\section*{The inertial Marangoni boundary layer on a silicon melt}

Across the free melt surface between crucible and crystal, a temperature difference pulls liquid towards the colder side. This guide finds the speed of that surface flow and the depth it reaches. At each \emph{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

Let \(x\) run along the surface from the hot crucible edge, \(x=0\), to the crystal edge, \(x=L\). Let \(y\) run downwards into the melt, with \(y=0\) at the surface. The velocity components are \(u\) and \(v\). The model rests on these premises:
\begin{itemize}
\item The flow is plane, steady, laminar and incompressible, with constant density \(\rho\) and viscosity \(\mu\); \(\nu=\mu/\rho\).
\item The surface is flat, and the gas exerts no shear on it.
\item Surface tension \(\gamma\) falls linearly with temperature, and the surface temperature falls linearly by \(\Delta T\) from \(x=0\) to \(x=L\).
\item Below the moving layer the melt is at rest and deep compared with the layer. Rotation, buoyancy and magnetic forces are left out.
\item No momentum enters the layer through the plane \(x=0\).
\end{itemize}

\subsection*{2. The driving stress}

\emph{Predict: which way does the surface move, and what is the sign of \(\partial u/\partial y\) there?}

The temperature gradient is \(-\Delta T/L\), and \(d\gamma/dT=-|d\gamma/dT|\). The product of the two is positive:
\begin{equation}
\frac{d\gamma}{dx}=\left|\frac{d\gamma}{dT}\right|\frac{\Delta T}{L}\equiv\tau .
\label{stress}
\end{equation}
Take a strip of surface of length \(dx\) and unit width. Surface tension pulls it towards the crystal with net force \(d\gamma\). The liquid below exerts the viscous force \(\mu(\partial u/\partial y)\,dx\) on it. The strip has no mass, so the two forces add to zero:
\begin{equation}
-\mu\left.\frac{\partial u}{\partial y}\right|_{y=0}=\tau .
\label{shear}
\end{equation}
The surface therefore moves towards the crystal, and the speed decreases with depth just below it.

\subsection*{3. Two balances give two scales}

Let \(U\) be the speed scale and \(\delta\) the thickness scale.

\emph{Predict: which two force balances fix \(U\) and \(\delta\)?}

The first is the surface condition \eqref{shear}. The second sets the inertia of liquid accelerated over the length \(L\) equal to the viscous force per volume across the layer:
\begin{equation}
\frac{\mu U}{\delta}=\tau,\qquad \frac{\rho U^2}{L}=\frac{\mu U}{\delta^2}.
\label{balances}
\end{equation}
The first relation gives \(U=\tau\delta/\mu\). Inserted in the second, after division by \(U\), it gives \(\rho\tau\delta/(\mu L)=\mu/\delta^2\), and hence
\begin{equation}
\delta=\left(\frac{\mu^2L}{\rho\tau}\right)^{1/3},\qquad
U=\frac{\tau\delta}{\mu}=\left(\frac{\tau^2L}{\rho\mu}\right)^{1/3}.
\label{scales}
\end{equation}
With the Reynolds number \(Re=\rho UL/\mu\), the second balance also reads
\begin{equation}
\varepsilon\equiv\frac{\delta}{L}=Re^{-1/2}.
\label{thin}
\end{equation}
A high Reynolds number thus means a thin layer. So far \(U\) and \(\delta\) are definitions suggested by a balance. The next steps show that the equations of motion bear them out and supply the numerical factors.

\subsection*{4. The equations in scaled form}

Set \(x=LX\), \(y=\delta Y\), \(u=U\hat u\), \(v=\varepsilon U\hat v\). Measure pressure relative to the hydrostatic pressure and write it as \(\rho U^2\hat P\). Using \eqref{balances}, the continuity and momentum equations become
\begin{equation}
\hat u_X+\hat v_Y=0,
\end{equation}
\begin{equation}
\hat u\hat u_X+\hat v\hat u_Y=-\hat P_X+\hat u_{YY}+\varepsilon^2\hat u_{XX},
\end{equation}
\begin{equation}
\varepsilon^2(\hat u\hat v_X+\hat v\hat v_Y)=-\hat P_Y+\varepsilon^2(\hat v_{YY}+\varepsilon^2\hat v_{XX}).
\end{equation}

\emph{Predict: what happens to the pressure as \(\varepsilon\to0\)?}

At fixed \(X>0\) the last equation becomes \(\hat P_Y=0\). Pressure is then the same across the layer as in the resting melt below, where it is uniform, so \(\hat P_X=0\). What remains is
\begin{equation}
\hat u\hat u_X+\hat v\hat u_Y=\hat u_{YY},
\label{layer}
\end{equation}
with the conditions
\begin{equation}
\hat v=0,\quad \hat u_Y=-1\ \text{ at }Y=0;\qquad \hat u\to0\ \text{ as }Y\to\infty .
\end{equation}
No material parameter is left. Every such layer has the same scaled flow problem, and \(\tau\), \(L\), \(\rho\) and \(\mu\) enter through \(U\) and \(\delta\).

\subsection*{5. Reduction to one variable}

Continuity is satisfied by a stream function \(\psi\) with \(\hat u=\psi_Y\), \(\hat v=-\psi_X\). Try \(\psi=X^pf(\eta)\) with \(\eta=YX^{-r}\).

\emph{Predict: which exponents \(p\) and \(r\) keep the stress uniform?}

The shear \(\hat u_Y\) scales as \(X^{p-2r}\), and uniform stress requires \(p=2r\). Inertia scales as \(X^{2p-2r-1}\) and the viscous term as \(X^{p-3r}\). Equal powers require \(p+r=1\). Therefore \(p=2/3\) and \(r=1/3\), and
\begin{equation}
\hat u=X^{1/3}f',\qquad \hat v=\tfrac13X^{-1/3}(\eta f'-2f).
\end{equation}
The derivatives are
\begin{equation}
\hat u_X=\tfrac13X^{-2/3}(f'-\eta f''),\quad \hat u_Y=f'',\quad \hat u_{YY}=X^{-1/3}f'''.
\end{equation}
In \eqref{layer} the terms with \(\eta f'f''\) cancel, and the common factor \(X^{-1/3}\) drops out:
\begin{equation}
3f'''+2ff''-f'^2=0,
\label{ode}
\end{equation}
\begin{equation}
f(0)=0,\qquad f''(0)=-1,\qquad f'(\infty)=0 .
\label{bc}
\end{equation}
The surface speed grows as \(x^{1/3}\) towards the crystal, and so does the layer thickness.

\subsection*{6. A momentum check before solving}

\emph{Predict: what must the momentum flux through the plane \(x=L\) equal?}

Integrate \eqref{ode} from \(0\) to \(\infty\), for a solution whose \(f\) tends to a constant and whose \(f''\) tends to zero. The first term gives \(-3f''(0)=3\). The second, by parts, gives \(-2\int f'^2d\eta\), since \(ff'\) vanishes at both ends. Thus
\begin{equation}
\int_0^\infty f'^2\,d\eta=1,
\qquad
\rho\int_0^\infty u^2\,dy\Big|_{x=L}=\rho U^2\delta=\tau L .
\label{momentum}
\end{equation}
The outflow of momentum equals the total pull on the surface, per unit width.

\subsection*{7. Solving for the numerical factors}

Let \(f\to a>0\) at great depth. There \eqref{ode} is approximately \(3f'''+2af''=0\), whose decaying solution is proportional to \(e^{-2a\eta/3}\).

\emph{Predict: what series does this suggest for the whole layer?}

Take powers of that exponential:
\begin{equation}
f=a\,B(s),\quad s=A\,e^{-2a\eta/3},\quad B(s)=1+\sum_{n\ge1}b_n(-s)^n,\quad b_1=1.
\label{series}
\end{equation}
Each derivative with respect to \(\eta\) multiplies the \(n\)th term by \(-2an/3\). Put the series into \eqref{ode}, divide by \(8a^4/9\) and collect the power \(s^n\). The terms linear in \(b_n\) combine to \(n^2(n-1)b_n\). After averaging each product over the exchange of \(j\) and \(n-j\), the rest gives
\begin{equation}
b_n=\frac{1}{2n^2(n-1)}\sum_{j=1}^{n-1}\bigl[n^2-3j(n-j)\bigr]b_jb_{n-j},\qquad n\ge2 .
\label{recurrence}
\end{equation}
The first results are \(b_2=1/8\) and \(b_3=1/48\).

The series converges for \(|s|<4\). To see this, note that \(j(n-j)\le n^2/4\), so each bracket is positive. The brackets add up to \(n(n-1)^2/2\). If \(b_j\le4^{1-j}\) for all \(j<n\), then
\begin{equation}
0<b_n\le\frac{4^{2-n}}{2n^2(n-1)}\,\frac{n(n-1)^2}{2}
=4^{1-n}\,\frac{n-1}{n}<4^{1-n}.
\end{equation}
Since \(b_1=1\), induction carries the bound to every \(n\).

\emph{Predict: which surface condition fixes \(A\), and which fixes \(a\)?}

The condition \(f(0)=0\) reads \(B(A)=0\). Summed through \(n=12\), \(B\) is 0.107 at \(s=1\) and −0.623 at \(s=2\), so a root lies between them. It is \(A=\) 1.14. Define
\begin{equation}
S_k=\sum_{n\ge1}n^k b_n(-A)^n .
\end{equation}
The sums are \(S_1=\) −0.885 and \(S_2=\) −0.691. Two derivatives of \eqref{series} at \(\eta=0\) give \(f''(0)=4a^3S_2/9\). Setting this equal to \(-1\) fixes \(a\), and one derivative then gives the surface speed:
\begin{equation}
a=\left(-\frac{9}{4S_2}\right)^{1/3},\qquad
C\equiv f'(0)=-\frac{2a^2}{3}S_1 .
\label{constants}
\end{equation}
The values are \(a=\) 1.48 and \(C=\) 1.30.

The omitted terms can be bounded. For \(n\ge13\), successive terms of \(n^2\,4^{1-n}A^n\) have a ratio of at most \((14/13)^2A/4\). A geometric sum therefore limits the omitted part of \(S_2\), at this \(A\), to
\begin{equation}
\frac{4\cdot13^2\,(A/4)^{13}}{1-(14/13)^2A/4},
\end{equation}
which is 7.9 × 10⁻⁵. The omitted parts of \(B(A)\) and \(S_1\) obey the same limit, because their weights \(1\) and \(n\) do not exceed \(n^2\).

\subsection*{8. The result}

At the crystal edge \(X=1\), the surface speed is
\begin{equation}
u_s(L)=C\left(\frac{\tau^2L}{\rho\mu}\right)^{1/3}.
\label{speed}
\end{equation}
The volume flow per unit width is \(\int u\,dy=aU\delta\). Dividing it by \(u_s(L)\) defines an effective thickness:
\begin{equation}
\ell(L)=\frac{a}{C}\left(\frac{\mu^2L}{\rho\tau}\right)^{1/3}.
\label{thickness}
\end{equation}
The ratio \(a/C\) is 1.14. The scales \eqref{scales} thus acquire definite factors under the premises of section 1 and in the limit \(\varepsilon\to0\).

\emph{Predict: with \(\Delta T\) held fixed, does a wider melt surface move faster?}

By \eqref{stress}, \(\tau\propto1/L\). Then \(U\propto L^{-1/3}\) and \(\delta\propto L^{2/3}\): the wider surface moves more slowly at its crystal edge and carries a thicker layer.

\subsection*{9. Illustration: a model melt in a silicon puller}

Let the free surface be \(L=\) 0.1 m wide, with \(\Delta T=\) 20 K across it and a melt depth of 0.2 m. The model melt has an assumed density of 2500 kg/m\(^3\), an assumed viscosity of 7 × 10⁻⁴ Pa\,s and an assumed \(|d\gamma/dT|\) of 10⁻⁴ N/(m\,K). The results below belong to this model melt.

\emph{Predict: is the layer closer to a millimetre or to a centimetre thick?}

\begin{enumerate}
\item The stress from \eqref{stress} is \(\tau=\) 0.0200 Pa.
\item The scales from \eqref{scales} are \(U=\) 28.4 mm/s and \(\delta=\) 0.993 mm.
\item The Reynolds number is 1.01 × 10⁴, and \(\varepsilon=\) 0.00993. The terms dropped in section 4 carry the factor \(\varepsilon^2=\) 9.87 × 10⁻⁵.
\item The ratio of \(\delta\) to the melt depth is 0.00497, in keeping with the premise of a deep melt.
\end{enumerate}
With the factors from \eqref{constants}, the surface liquid reaches the crystal edge at
\[
u_s(L)=CU,\qquad \ell(L)=\frac{a}{C}\,\delta,
\]
that is, at a speed of 36.8 mm/s in a layer of effective thickness 1.14 mm.

How does the flow die away with depth, and how does this profile change on the way to the crystal? The plot shows \(u\) against \(y\) at three distances \(x\) from the hot edge of the model melt, with \(L=\) 0.1 m and \(\Delta T=\) 20 K held fixed. Towards the crystal the surface moves faster and the layer thickens; at \(x=L\) the liquid at the depth \(\ell(L)\), marked by the vertical line, still moves at 14.0 mm/s, so the effective thickness is not a sharp lower edge of the flow.

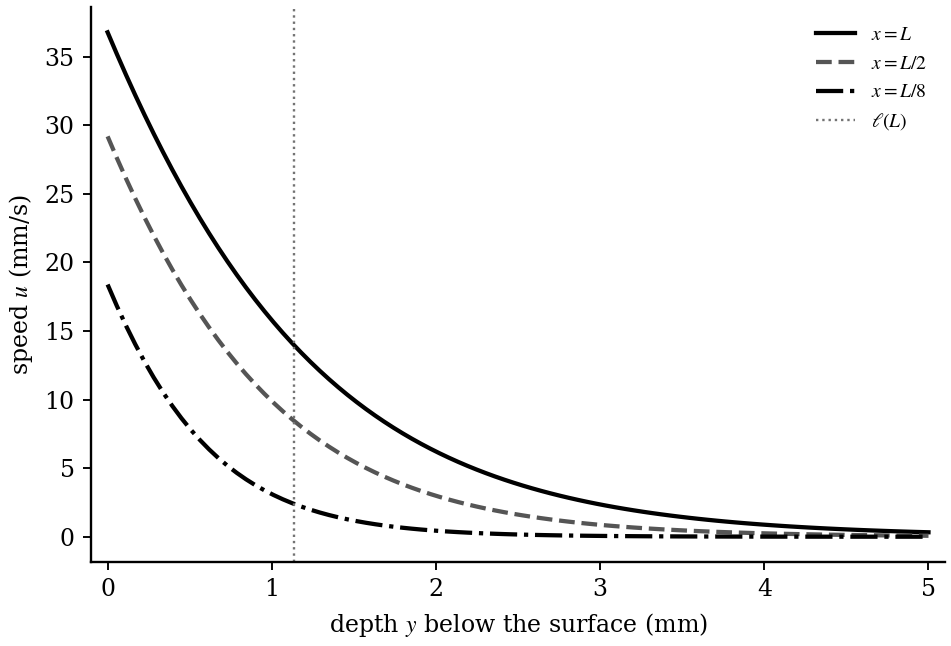

